Appendix A. Nuclear charge and attosecond chirp from photoionisation delays

A.1 Model and data

A one-electron ion of unknown nuclear charge Z is ionised from its 1s state by a comb of odd harmonics of a probe field of frequency ω and period T = 2π/ω. Formulas are in atomic units, whose unit of time is 24.19 as. The electron is nonrelativistic, the nucleus is a fixed point charge, and the fields act in the dipole approximation, to first order in each. They are polarised along one axis, along which electrons of energy E = k²/2 are detected.

A harmonic of frequency Ω varies as cos(Ωt − φ), and the probe, delayed by t_d, as cos ω(t − t_d). A sideband at energy E is reached by emitting a probe photon from the intermediate momentum κ₊ or absorbing one from κ₋, where κ±² = k² ± 2ω. The two amplitudes have phases θ± ∓ ωt_d, with θ± independent of t_d. Their interference term, the RABBITT signal, is proportional to

cos[2ω(t_d − τ)],   τ = (θ₊ − θ₋)/(2ω).   (A1)

Table A1 gives τ at six sidebands for two scans, with probe wavelengths of 800 nm (frequency ω₁) and 2400 nm (ω₂). The values were made for this exercise. Each delay has an independent error of standard deviation σ = 1.0 as; energies and wavelengths are taken as free of error.

Table A1. Sideband delays.

E (eV)     τ₁ (as)     τ₂ (as)
17.03      30.0        17.0
20.13      36.2        38.2
26.33      54.6        68.5
35.63      79.0        104.7
51.13      110.6       146.4
72.82      152.0       189.7

The spectral phase φ(Ω) is assumed quadratic, with the same curvature in both scans. Then (φ₊ − φ₋)/(2ω) equals the group delay dφ/dΩ midway between the two harmonics, and in scan j

τ_GD = t_j + β(E − ⟨E⟩),   (A2)

where angle brackets denote the mean over the six sidebands. The unknowns are Z, the chirp β and the offsets t₁ and t₂.

A.2 The atomic delay

The radial equation w″ + [k² + 2Z/r − l(l + 1)/r²]w = 0 has the outgoing Coulomb solution

w_l = exp{i[kr + (Z/k) ln(2kr) − lπ/2 + η_l]} (1 + c_l/r + …),
η_l = arg Γ(l + 1 − iZ/k),
c_l = −Z/(2k²) + i[l(l + 1) + Z²/k²]/(2k).   (A3)

A harmonic creates the wave w₁ at momentum κ, multiplied by exp(iφ) and a real factor continuous in energy. The probe couples it through r to the final waves Im w_L, with L = 0 and 2. These enter the detected amplitude with positive angular weights and the factor (−i)^L exp(iη_L).

The model takes ω/E and Zω/k³ as small, retains the slowly oscillating product w₁w_L* in its asymptotic form through order 1/r, and evaluates phases to first order in ω. The phase η_L − Lπ/2 of the final wave cancels against the factor above, leaving

exp{i[φ + η₁(κ) + (Z/κ) ln(2κ) − (Z/k) ln(2k)]} J,

J = ∫₀^∞ (r + C) r^(iδ) exp(−sr) dr = Γ(2 + iδ) s^(−2−iδ) [1 + Cs/(1 + iδ)].   (A4)

Here δ = Z/κ − Z/k, C = c₁(κ) + c_L(k)* and s = ε − iq, with q = κ − k and a convergence parameter ε → 0⁺.

To leading order δ = −Zq/k² and Re C = −Z/k². The factor s⁻² is negative on both paths and drops out of (A1). Apart from φ and η₁, four phases remain, each a multiple of Zq/k². The multipliers are 1 − ln(2k) from the two logarithms, γ − 1 from the gamma function (γ is Euler's constant), ln|q| from s^(−iδ), and 1 from the square bracket. The angular momenta enter J through Im C, which at this order changes the modulus of the bracket and leaves its phase unchanged.

With q = ±ω/k the four phases add to ±ωτ_cc, the same in both final channels. Equation (A1) becomes

τ = τ_GD + τ_W + τ_cc,   (A5)

τ_W = dη₁/dE = (Z/k³) Re ψ(2 − iZ/k),   (A6)

τ_cc = (Z/k³)[1 + γ − ln(2k²/ω)] = (Z/k³)[K − ln(ET)],   (A7)

where ψ is the digamma function and K = 1 + γ + ln(π/2) = 2.029. The Wigner term τ_W is independent of the probe. The continuum-continuum term τ_cc is fixed by k, Z and ω, and replacing K by 2 gives its streaking form, (Z/k³)[2 − ln(ET)]. We write τ_A = τ_W + τ_cc for the atomic delay.

A.3 The charge from the differences

The chirp and the Wigner term cancel in the difference dᵢ = τ₁ᵢ − τ₂ᵢ at sideband i:

dᵢ = (t₁ − t₂) + Z xᵢ,   xᵢ = ln(ω₁/ω₂)/kᵢ³.   (A8)

This is a straight line of slope Z. With vᵢ = xᵢ − ⟨x⟩ and S_v = Σvᵢ², least squares gives

Ẑ = Σvᵢdᵢ/S_v,   t₁ − t₂ = ⟨d⟩ − Ẑ⟨x⟩.   (A9)

Each dᵢ has variance 2σ², and Ẑ is linear in the dᵢ, so

σ_Z² = 2σ² Σvᵢ²/S_v² = 2σ²/S_v.   (A10)

Because Σvᵢ = 0, the quantities ⟨d⟩ and Ẑ are uncorrelated, and t₁ − t₂ has variance 2σ²(1/6 + ⟨x⟩²/S_v).

The data give ⟨x⟩ = 9.28 as and √S_v = 14.7 as, hence

Ẑ = 3.03 ± 0.10,   t₁ − t₂ = -45.1 ± 1.1 as,

with χ² = 4.4 for four degrees of freedom. The estimate is within one standard error of 3, and the next nearest integer is 10 standard errors away. The ion is Li²⁺.

The difference d = τ₁ − τ₂ between the scans at 800 nm and 2400 nm is plotted against x, together with the fitted line (A8) and the best lines for Z = 2 and Z = 4, all of which pass through (⟨x⟩, ⟨d⟩). The six points follow the line of slope 3.03 with a scatter comparable to their standard deviation of 1.4 as. The lines for the neighbouring integers miss the points at both ends of the range by several times that amount.

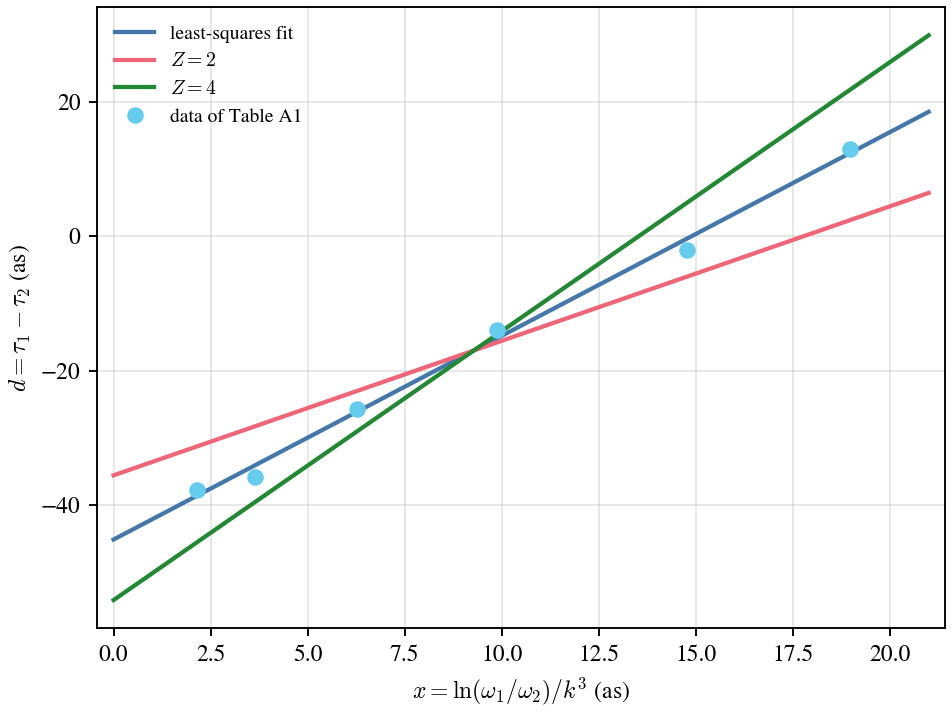

This inference uses the premise of a common chirp. Let uᵢ = Eᵢ − ⟨E⟩. A mismatch β₁ − β₂ adds (β₁ − β₂)uᵢ to dᵢ and shifts Ẑ by (β₁ − β₂)Σuᵢvᵢ/S_v. The shift reaches σ_Z in magnitude for a mismatch of 0.033 as/eV.

A.4 The chirp from the means

Since τ_cc is linear in ln ω, the mean mᵢ = (τ₁ᵢ + τ₂ᵢ)/2 contains the atomic delay at the frequency ω_m = √(ω₁ω₂). With t_m = (t₁ + t₂)/2,

yᵢ = mᵢ − τ_A(Eᵢ, ω_m; Z) = t_m + βuᵢ.   (A11)

Inserting Ẑ and fitting this line gives β = Σuᵢyᵢ/S_u and t_m = ⟨y⟩, where S_u = Σuᵢ².

Errors reach yᵢ directly through mᵢ and indirectly through Ẑ. To first order Δyᵢ = Δmᵢ − gᵢΔZ, where (A6) and (A7) give, with ν = Z/k,

g = ∂τ_A/∂Z = k⁻³[Re ψ(2 − iν) + ν Im ψ′(2 − iν) + 1 + γ − ln(2k²/ω_m)].   (A12)

It follows that

Δβ = ΣuᵢΔmᵢ/S_u + BΔZ,   B = −Σuᵢgᵢ/S_u,
Δt_m = ⟨Δm⟩ − ⟨g⟩ΔZ.   (A13)

Each mᵢ has variance σ²/2. Its covariance with dᵢ is half the difference of the variances in the two scans, which is zero. The two routes therefore add in quadrature:

σ_β² = σ²/(2S_u) + B²σ_Z²,   σ_t² = σ²/12 + ⟨g⟩²σ_Z².   (A14)

Here √S_u = 47.8 eV, B = −0.172 as/eV and ⟨g⟩ = −11.7 as. The direct route contributes 0.015 as/eV to σ_β and the route through Ẑ contributes 0.017 as/eV. The results are

β = 1.494 ± 0.022 as/eV,   t_m = 138.6 ± 1.2 as.

Imposing the integer Z = 3 removes the second term of each variance in (A14). It gives β = 1.499 ± 0.015 as/eV and t_m = 138.3 ± 0.3 as, with χ² = 2.2 for the four degrees of freedom of the means.

Omitting τ_A from (A11) would give a chirp of 2.61 as/eV. Using the streaking form leaves Ẑ unchanged, because K cancels in (A8). It changes β by (K − 2)Z Σ(uᵢ/kᵢ³)/S_u = −0.021 as/eV, which exceeds in magnitude the standard error at fixed Z.

A.5 The inferred delays and their scaling with Z

Table A2 lists the parts of the atomic delay for Z = 3. The expansion parameters are largest at the lowest sideband of the first scan, where ω/E = 0.091 and Zω/k³ = 0.12.

Table A2. Model delays of Li²⁺.

E (eV)     τ_W (as)     τ_cc at ω₁ (as)     τ_cc at ω₂ (as)
17.03      58.0         -114.3              -171.2
20.13      42.7         -95.7               -140.0
26.33      26.0         -71.2               -100.8
35.63      14.9         -50.4               -69.2
51.13      7.6          -32.9               -43.9
72.82      4.0          -21.4               -27.9

At every sideband the negative τ_cc outweighs the positive τ_W.

The replacements Z → 1, k → k/Z and ω → ω/Z² leave Z/k and 2k²/ω unchanged and multiply Z/k³ by Z². Equations (A6) and (A7) then give

τ_A(E, ω; Z) = Z⁻² τ_A(E/Z², ω/Z²; 1).   (A15)

The lowest Li²⁺ sideband of the first scan, with τ_A = -56.3 as, thus corresponds to hydrogen at an electron energy of 1.89 eV and a probe wavelength of 7200 nm, where the atomic delay is nine times as large, -506 as.